# Compton shift and the recoil correction to Thomson scattering

## Conventions

I scatter an unpolarised photon of angular frequency $\omega$ and wavevector $\mathbf k=\omega\mathbf n$ from a free, unpolarised electron at rest, of mass $m$ and signed charge $e$. The photon leaves with $\mathbf k'=\omega'\mathbf n'$ at the scattering angle $\phi=2\theta$, and the electron with energy $E'$ and momentum $\mathbf p'$. I use Heaviside–Lorentz units with $\hbar=c=1$ and the metric $(+,-,-,-)$, restoring $\hbar$ and $c$ in results. My abbreviations are

$$P=\frac{\omega'}{\omega},\qquad x=\frac{\hbar\omega}{mc^2},\qquad \zeta=1-\cos\phi,\qquad r_e=\frac{e^2}{4\pi m}.$$

## Route 1: four-momenta and covariant traces

**Shift.** Let the four-momenta be $p,k$ before and $p',k'$ after, with $a=p\cdot k=m\omega$ and $b=p\cdot k'=m\omega'$. Squaring $p'=p+k-k'$ with $p^2=p'^2=m^2$ and $k^2=k'^2=0$ gives $a-b=k\cdot k'$, or $m(\omega-\omega')=\omega\omega'\zeta$. I divide by $m\omega\omega'$ and use $\lambda=2\pi/\omega$:

$$\lambda'-\lambda=\frac{h}{mc}(1-\cos\phi),\qquad P=\frac1{1+x\zeta}.\tag{1}$$

Here $h/mc$ = 0.02426 Å.

**Amplitude.** I write $\hat p=\gamma^\mu p_\mu$. The intermediate electron carries $q=p+k$ or $\ell=p-k'$, with $q^2-m^2=2a$ and $\ell^2-m^2=-2b$. Up to a phase, the two Feynman diagrams of order $e^2$ give

$$M=e^2\epsilon'^*_\mu\epsilon_\nu\,\bar u'\left[\frac{\gamma^\mu(\hat q+m)\gamma^\nu}{2a}-\frac{\gamma^\nu(\hat\ell+m)\gamma^\mu}{2b}\right]u .$$

The spin sums over the spinors $u,u'$ give $\hat p+m$ and $\hat p'+m$. By the Ward identity I may replace each sum over the polarisations $\epsilon,\epsilon'$ by $-g_{\mu\nu}$. Averaging over the four initial states,

$$\overline{|M|^2}=\frac{e^4}{4}\left[\frac{X_{qq}}{4a^2}+\frac{X_{\ell\ell}}{4b^2}-\frac{X_{q\ell}}{2ab}\right].$$

**Traces.** I need the scalar products

$$p\cdot q=p'\cdot q=m^2+a,\qquad p\cdot\ell=p'\cdot\ell=m^2-b,$$

$$p\cdot p'=m^2+a-b,\qquad q\cdot\ell=m^2.$$

With $\gamma^\mu\gamma_\mu=4$ and $\gamma^\mu\hat A\gamma_\mu=-2\hat A$, the first trace is

$$\begin{aligned}X_{qq}&=\mathrm{Tr}\,[(4m-2\hat p')(\hat q+m)(4m-2\hat p)(\hat q+m)]\\&=16\,[4m^2(q^2+m^2)-4m^2(p+p')\cdot q+2(p\cdot q)(p'\cdot q)-(q^2-m^2)\,p\cdot p']\\&=32(m^4+m^2a+ab).\end{aligned}$$

Putting $\ell$ in place of $q$ gives $X_{\ell\ell}=32(m^4-m^2b+ab)$. For the interference trace I also use $\gamma^\mu\hat A\hat B\gamma_\mu=4(A\cdot B)$ and $\gamma^\mu\hat A\hat B\hat C\gamma_\mu=-2\hat C\hat B\hat A$:

$$\begin{aligned}X_{q\ell}&=\mathrm{Tr}\,[(\hat p'+m)\gamma^\mu(\hat q+m)\gamma^\nu(\hat p+m)\gamma_\mu(\hat\ell+m)\gamma_\nu]\\&=-32(q\cdot\ell)(p\cdot p')+16m^2[p\cdot q+p'\cdot\ell+(\ell+p')\cdot(q+p)]-32m^4\\&=16m^2(2m^2+a-b).\end{aligned}$$

Collecting the three,

$$\overline{|M|^2}=2e^4\left[\frac ba+\frac ab+2m^2\left(\frac1a-\frac1b\right)+m^4\left(\frac1a-\frac1b\right)^2\right].$$

By (1), $m^2(1/a-1/b)=-\zeta$, so the last two terms add to $-2\zeta+\zeta^2=-\sin^2\phi$.

**Phase space.** The invariant flux factor is $4a$, and

$$d\sigma=\frac{\overline{|M|^2}}{4a}\,\frac{\omega'^2\,d\omega'\,d\Omega}{(2\pi)^3\,2\omega'}\;2\pi\,\delta\big((p+k-k')^2-m^2\big).$$

The argument of the delta function is $2m\omega-2\omega'(m+\omega\zeta)$, whose slope in $\omega'$ has magnitude $2m/P$. Hence $d\sigma/d\Omega=P^2\,\overline{|M|^2}/(64\pi^2m^2)$, which is the Klein–Nishina formula

$$\frac{d\sigma}{d\Omega}=\frac{r_e^2}{2}P^2\left(P+\frac1P-\sin^2\phi\right).\tag{2}$$

## Route 2: a moving grating and a driven wave equation

**Shift.** I go to the frame, moving along $\mathbf p'$ with speed $v$ and Lorentz factor $\Gamma$, in which the electron wave has wavenumber $-\kappa$ before and $+\kappa$ after. Since the electron starts at rest in the laboratory, $\kappa=\Gamma mv$. The two waves have equal frequencies in this frame, so they form a static grating of wavenumber $2\kappa$.

Light Bragg-reflected from this grating keeps its frequency $\omega_B$, and its wavevector component normal to the planes goes from $+\kappa$ to $-\kappa$. The Doppler transformation to the laboratory gives

$$\omega=\Gamma(\omega_B+v\kappa),\qquad\omega'=\Gamma(\omega_B-v\kappa),\qquad\omega-\omega'=\frac{2\kappa^2}{m}.$$

The invariant $|\mathbf k-\mathbf k'|^2-(\omega-\omega')^2$ equals $4\kappa^2$ in the grating frame and $2\omega\omega'\zeta$ in the laboratory. Eliminating $\kappa$ gives $m(\omega-\omega')=\omega\omega'\zeta$, and with it (1).

**Wave equation.** I take zero scalar potential, $\nabla\cdot\mathbf A=0$, $\mathbf p=-i\nabla$ and $\boldsymbol\pi=\mathbf p-e\mathbf A$. With Pauli matrices $\boldsymbol\sigma$, the Dirac equation for the two-component spinors $\chi,\eta$ reads

$$(i\partial_t-\boldsymbol\sigma\cdot\boldsymbol\pi)\chi=m\eta,\qquad(i\partial_t+\boldsymbol\sigma\cdot\boldsymbol\pi)\eta=m\chi.$$

Eliminating $\eta$ leaves

$$(-\partial_t^2-\mathbf p^2-m^2)\chi=U\chi,\qquad U=-2e\,\mathbf A\cdot\mathbf p+e^2\mathbf A^2-e\,\boldsymbol\sigma\cdot(\mathbf B-i\mathbf E).$$

I start from $\chi=\xi e^{-imt}$ with $\xi^\dagger\xi=1$. In a box of volume $V$, the potential that absorbs one photon and emits the other is

$$\mathbf A=\frac{\boldsymbol\epsilon\,e^{i(\mathbf k\cdot\mathbf r-\omega t)}}{\sqrt{2\omega V}}+\frac{\boldsymbol\epsilon'^*e^{-i(\mathbf k'\cdot\mathbf r-\omega't)}}{\sqrt{2\omega'V}}.$$

Apart from the exponentials and square roots, the spin term of $U$ is $-e\omega(1+\boldsymbol\sigma\cdot\mathbf n)\,\boldsymbol\sigma\cdot\boldsymbol\epsilon$ for absorption and $e\omega'(1+\boldsymbol\sigma\cdot\mathbf n')\,\boldsymbol\sigma\cdot\boldsymbol\epsilon'^*$ for emission.

**Helicity amplitudes.** I choose $\mathbf n=\mathbf e_z$, $\mathbf n'=(\sin\phi,0,\cos\phi)$ and $\mathbf f=(\cos\phi,0,-\sin\phi)$. Reflection in the scattering plane exchanges the two incident helicities, so both give the same spin-averaged rate. I pick $\boldsymbol\epsilon=(\mathbf e_x-i\mathbf e_y)/\sqrt2$, for which the absorption spin term vanishes. Since $\mathbf A\cdot\mathbf p$ also vanishes on the initial state, the path with absorption first drops out.

Two contributions remain. One is the $\mathbf A^2$ term. The other is emission by the spin term into a wave of momentum $-\mathbf k'$, with denominator $(m-\omega')^2-\omega'^2-m^2=-2m\omega'$, followed by absorption through $\mathbf A\cdot\mathbf p$. Together they drive the wave of momentum $\mathbf p'=\mathbf k-\mathbf k'$ with strength $e^2T\xi$, where

$$T=2\,\boldsymbol\epsilon\cdot\boldsymbol\epsilon'^*-\frac{\omega'}{m}(\boldsymbol\epsilon\cdot\mathbf n')(1+\boldsymbol\sigma\cdot\mathbf n')\,\boldsymbol\sigma\cdot\boldsymbol\epsilon'^* .$$

For $\boldsymbol\epsilon'^*=(\mathbf f\pm i\mathbf e_y)/\sqrt2$, where the upper sign keeps the helicity and the lower reverses it,

$$T_+=1+\cos\phi-\beta\,\boldsymbol\sigma\cdot(\mathbf f+i\mathbf e_y),\qquad T_-=-\zeta,\qquad\beta=\frac{\omega'}{m}\sin\phi.$$

**Rate.** I write the driven wave as $C(t)e^{i(\mathbf p'\cdot\mathbf r-E't)}$ with slowly varying $C$ and detuning $\Delta=E'+\omega'-m-\omega$:

$$2iE'\,\dot C=\frac{e^2\,T\xi\,e^{i\Delta t}}{2V\sqrt{\omega\omega'}}.$$

Its density $\chi^\dagger\chi+\eta^\dagger\eta$ is $2E'\,C^\dagger(E'-\boldsymbol\sigma\cdot\mathbf p')C/m^2$, against 2 for the initial wave. At long times the spin-averaged transition rate is therefore

$$\frac{2\pi\delta(\Delta)\,e^4W}{16\,mE'\omega\omega'V^2},\qquad W=\frac1{2m}\mathrm{Tr}\,[(E'-\boldsymbol\sigma\cdot\mathbf p')\,TT^\dagger].$$

On resonance $E'-\mathbf p'\cdot\mathbf n'=m+\omega\zeta=m/P$, so $\partial\Delta/\partial\omega'=m/(PE')$. I sum over the $V\omega'^2d\omega'd\Omega/(2\pi)^3$ photon modes and both final helicities, and divide by the flux $1/V$:

$$\frac{d\sigma}{d\Omega}=\frac{r_e^2}{4}P^2\,(W_++W_-).$$

**Weights.** The Pauli algebra gives

$$T_+T_+^\dagger=(1+\cos\phi)^2-2\beta(1+\cos\phi)\,\boldsymbol\sigma\cdot\mathbf f+2\beta^2(1+\boldsymbol\sigma\cdot\mathbf n').$$

Let $D=(\omega-\omega')/m$, so that $E'/m=1+D$. I use $\mathbf p'\cdot\mathbf f=-\omega\sin\phi$ and, from the shift, $\omega\omega'\sin^2\phi/m^2=D(1+\cos\phi)$:

$$\begin{aligned}W_+&=(1+\cos\phi)^2(1+D)-2D(1+\cos\phi)^2+2D(1+\cos\phi)\\&=(1+\cos\phi)^2+D\sin^2\phi,\\W_-&=\zeta^2(1+D).\end{aligned}$$

Their sum is $2(1+\cos^2\phi+D\zeta)$. Since $D\zeta=P+1/P-2$, this equals $2(P+1/P-\sin^2\phi)$, and I recover (2).

## The recoil correction

With $P+1/P-2=x^2P\zeta^2$, formula (2) factorises:

$$\frac{d\sigma}{d\Omega}=\frac{r_e^2}{2}(1+\cos^2\phi)\;P^2\,(1+\rho),\qquad\rho=\frac{x^2P\zeta^2}{1+\cos^2\phi}\le2x^2.$$

The bound follows from $P\le1$ and $2(1+\cos^2\phi)-\zeta^2=(1+\cos\phi)^2$. Within a relative error of $2x^2$, the photon-counting cross-section is thus Thomson's, $\tfrac12r_e^2(1+\cos^2\phi)$, times $P^2$. Each scattered photon carries the fraction $P$ of the incident photon energy, so the factor for energy flux is $P^3$, the Breit–Dirac factor.

For the total cross-section I use $d\Omega=2\pi\,d\zeta$ and $\sin^2\phi=\zeta(2-\zeta)$, and expand $P$ as a geometric series, which converges at every angle for $x<1/2$:

$$\sigma=\pi r_e^2\int_0^2\Big\{2-\zeta(2-\zeta)-x\,[4\zeta-2\zeta^2(2-\zeta)]+x^2[7\zeta^2-3\zeta^3(2-\zeta)]-\dots\Big\}\,d\zeta .$$

The three integrals are $8/3$, $16/3$ and $208/15$, so

$$\sigma=\sigma_T\left(1-2x+\frac{26}{5}x^2-\dots\right),\qquad\sigma_T=\frac{8\pi}{3}r_e^2.\tag{3}$$

At order $x^2$ the term $\rho$ contributes $\tfrac38\int_0^2\zeta^2d\zeta=1$ to the coefficient. Thomson times $P^2$ therefore reproduces the $-2x$ but gives $21/5$ in place of $26/5$.

The total cross-section in units of $\sigma_T$ is plotted against $x$, from (2) and from Thomson times $P^2$, both integrated numerically over angle, and from the first two and three terms of (3). All four curves nearly coincide at the Cu Kα value $x$ = 0.0158 used below. As $x$ grows, the two truncated series leave the Klein–Nishina curve on opposite sides, while Thomson times $P^2$, which omits only $\rho$, stays slightly below it.

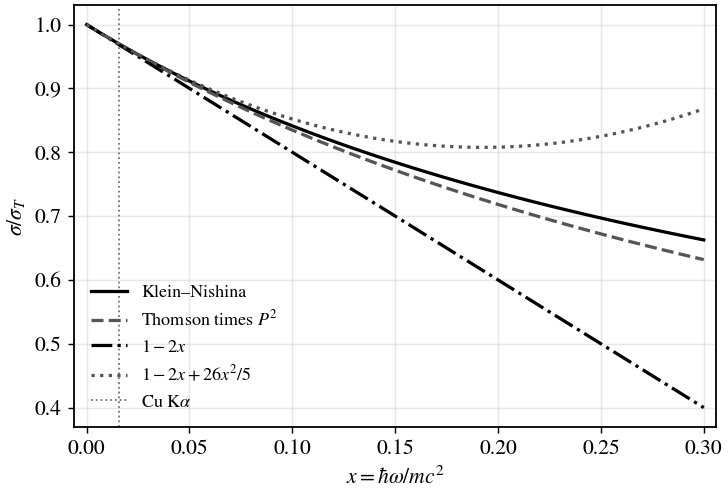

## What each route assumes

**Both** take a free electron at rest and special relativity. Neither derivation of the shift uses the spin or the coupling strength. Both cross-sections take a minimally coupled Dirac electron, an amplitude of order $e^2$, unpolarised initial states and a sum over final polarisations. Neither expands in $x$ before reaching (2).

**Route 1** treats the photon as a massless particle and imposes four-momentum conservation. For the cross-section it takes the Feynman rules, the Ward identity and invariant phase space.

**Route 2** takes de Broglie waves, the Bragg condition and the Doppler transformation; the Bragg condition does the work of momentum conservation. For the cross-section it takes the transverse gauge in the laboratory, one-photon field amplitudes, reflection symmetry and the long-time limit of the golden rule.

## Cu Kα on LiF: shift against pass band

I represent Cu Kα by one sharp line at the given wavelength $\lambda$ = 1.54 Å, so $x$ = 0.0158. The bound $2x^2$ is 5.0 × 10⁻⁴. The three terms of (3) give $\sigma/\sigma_T$ = 0.96978, and numerical integration of (2) gives 0.96973.

For rock-salt LiF I use the compiled room-temperature lattice constant $a_L$ = 4.028 Å (*Compression behavior of lithium fluoride*, NSF PAR). I model the inelastic scatterers in the sample as free electrons at rest. With the detector at the sample reflection $HKL$, Bragg's law gives $\zeta=(H^2+K^2+L^2)\lambda^2/2a_L^2$.

The analyser is LiF $(2,0,0)$, with spacing $d=a_L/2$, set for the elastic line at $\theta_A=\arcsin(\lambda/2d)$ = 22.5°. I give it a rectangular angular window centred on $\theta_A$, of assumed full width $w$ = 0.01 rad. Its pass band then extends above $\lambda$ by

$$\Lambda=2d\sin(\theta_A+w/2)-\lambda,$$

which is 0.0186 Å. The shifted line is rejected when $\lambda'-\lambda>\Lambda$. The following results belong to this model of electrons and window.

| $HKL$ | $\phi$ (°) | $\lambda'-\lambda$ (Å) | $(\lambda'-\lambda)/\Lambda$ | $P^2$ | $P^3$ |
|---|---|---|---|---|---|
| $(2,0,0)$ | 45.0 | 0.00709 | 0.382 | 0.9909 | 0.9863 |
| $(2,2,0)$ | 65.5 | 0.0142 | 0.763 | 0.9818 | 0.9729 |
| $(4,0,0)$ | 99.8 | 0.0284 | 1.53 | 0.9641 | 0.9467 |
| $(4,2,2)$ | 138.9 | 0.0426 | 2.29 | 0.9469 | 0.9215 |

By (1) the shifted line leaves the pass band at $\phi_c=\arccos(1-mc\Lambda/h)$ = 76.5°. At $(2,0,0)$ and $(2,2,0)$ it passes the analyser together with the elastic line, and at $(4,0,0)$ and $(4,2,2)$ it is rejected.